# Worked problem: growth per pass of a scanned ion beam

## Problem

A Xe beam of 1.5 MeV is scanned over silicon that carries an amorphous surface layer on a crystalline substrate. The beam passes a given spot once per period $T$. Growth at the amorphous–crystalline interface is described by a model with these premises:

- $n(t)$ is the areal density of growth-mediating defects at the interface, uniform along it.
- Each pass is instantaneous and raises $n$ by the same amount $D$.
- Between passes the defects annihilate in pairs, $dn/dt=-Kn^2$. Here $Kn^2$ counts defects lost, so the rate of pair events is $Kn^2/2$.
- The crystal grows at the speed $v=bn$. Thermal growth and amorphisation are set to zero.
- $K$, $D$, $b$ and $T$ stay constant while the interface moves.

| Quantity | Value | Status |
|---|---|---|
| $KDT$ | 100 | given |
| scan period $T$ | 10 ms | given |
| amorphous thickness to regrow, $H$ | 50 nm | given |
| defects added per pass, $D$ | 10¹² $\text{cm}^{-2}$ | assumed |
| growth coefficient $b$ | 10⁻¹⁹ $\text{cm}^3/\text{s}$ | assumed |

The beam energy does not appear in the equations. The assumed $D$ and $b$ stand for the action of this beam, so the results below belong to the model.

Find:

1. the defect densities just after and just before a pass in the periodic steady state;
2. the growth per period, and the time to regrow $H$ in that state;
3. the ratio of this growth to that under a steady beam with the same mean generation rate $D/T$ and the same $K$ and $b$.

## Solution

### Decay between passes

Let $n_+$ be the density just after a pass, at $t=0$, and $n_-$ the density just before the next one, at $t=T$. Integrating $dn/dt=-Kn^2$ gives

$$n(t)=\frac{n_+}{1+Kn_+t},\qquad \frac{1}{n_-}-\frac{1}{n_+}=KT .$$

In the periodic steady state a pass restores what the decay removed:

$$n_+-n_-=D .$$

Writing the decay condition as $(n_+-n_-)/(n_+n_-)=KT$ and inserting this difference yields

$$n_+n_-=\frac{D}{KT}.$$

The product suggests the form

$$n_\pm=\sqrt{\frac{D}{KT}}\;e^{\pm\theta},\qquad \theta>0 .$$

The difference then fixes $\theta$:

$$2\sqrt{\frac{D}{KT}}\,\sinh\theta=D\quad\Rightarrow\quad \theta=\operatorname{asinh}\frac{\sqrt{KDT}}{2}.$$

### Approach to the steady state

Take two histories with densities $p$ and $q$ just before a pass. One period later their difference is

$$p'-q'=\frac{p-q}{[1+KT(p+D)]\,[1+KT(q+D)]}.$$

Since $p,q\ge 0$, each period shrinks the difference at least by the factor $1/(1+KDT)^2$, here 9.80 × 10⁻⁵. Every starting density therefore leads to the same periodic state.

### Growth per period

The crystal thickness gained in one period is

$$\Delta h=\int_0^T bn\,dt=\frac{b}{K}\ln(1+Kn_+T)=\frac{b}{K}\ln\frac{n_+}{n_-}.$$

With $n_+/n_-=e^{2\theta}$ this becomes

$$\boxed{\Delta h=\frac{2b}{K}\operatorname{asinh}\frac{\sqrt{KDT}}{2}}$$

The ratio $b/K$ has the unit $(\text{cm}^3/\text{s})/(\text{cm}^2/\text{s})=\text{cm}$, and $KDT$ is a pure number.

### Part 1: densities

The given product fixes the annihilation coefficient:

$K=(KDT)/(DT)$ = 100 / (10¹² $\text{cm}^{-2}$ × 0.0100 s) = 1.00 × 10⁻⁸ $\text{cm}^2/\text{s}$.

With $\theta$ = 2.312, the densities are

- just after a pass: $n_+$ = 1.010 × 10¹² $\text{cm}^{-2}$;
- just before a pass: $n_-$ = 9.90 × 10⁹ $\text{cm}^{-2}$.

### Part 2: growth and time

The length scale is $b/K$ = 1.00 × 10⁻⁴ nm. Hence

$\Delta h=2\theta\,b/K$ = 2 × 2.312 × 1.00 × 10⁻⁴ nm = **4.62 × 10⁻⁴ nm per pass**.

Regrowing 50 nm takes $H/\Delta h$ = 1.08 × 10⁵ passes. The time is

$t_H=HT/\Delta h$ = 1080 s, or **18.0 min**.

### Part 3: comparison with a steady beam

For a steady beam, $dn/dt=D/T-Kn^2=0$ gives $n_c=\sqrt{D/(KT)}$. Its growth during $T$ is

$$\Delta h_c=bn_cT=\frac{b}{K}\sqrt{KDT},$$

which equals 0.00100 nm. The ratio is

$$\frac{\Delta h}{\Delta h_c}=\frac{\operatorname{asinh}y}{y},\qquad y=\frac{\sqrt{KDT}}{2},$$

with the value **0.462**.

The derivative of $\operatorname{asinh}y$ is $1/\sqrt{1+y^2}<1$ for $y>0$, so $\operatorname{asinh}y<y$. Within the model, pulsing thus lowers the growth at equal mean generation rate: the high density after each pass speeds up pair annihilation.

At a fixed mean rate $g=D/T$, one has $KDT=KgT^2$. Shortening the period therefore drives $y$ to zero and the ratio to 1, which recovers the steady-beam growth.

The plot below shows the ratio $\Delta h/\Delta h_c$ against the scan period, with the mean rate $g$ = 1.00 × 10¹⁴ $\text{cm}^{-2}\,\text{s}^{-1}$ and $K$ = 1.00 × 10⁻⁸ $\text{cm}^2/\text{s}$ held fixed, so that $D=gT$ changes with the period. The scanned beam nearly matches the steady one at the shortest periods and falls steadily behind as $T$ grows, reaching 0.462 at the period of this problem.

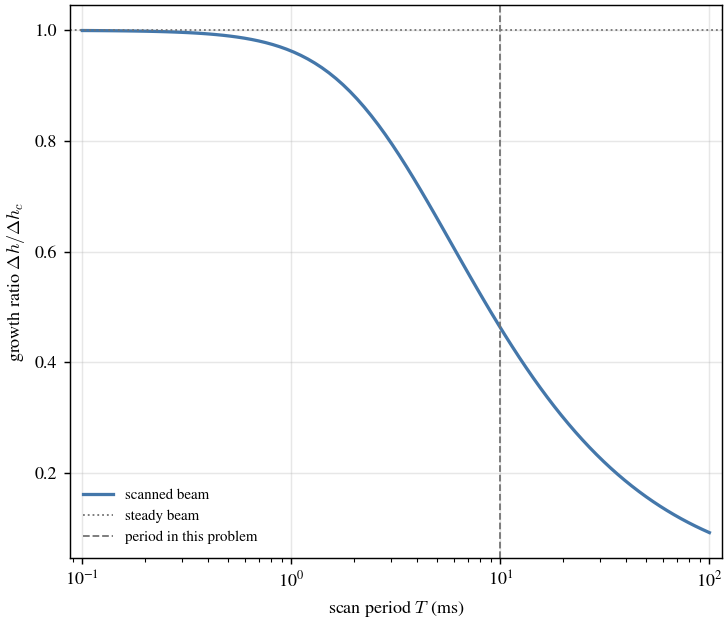

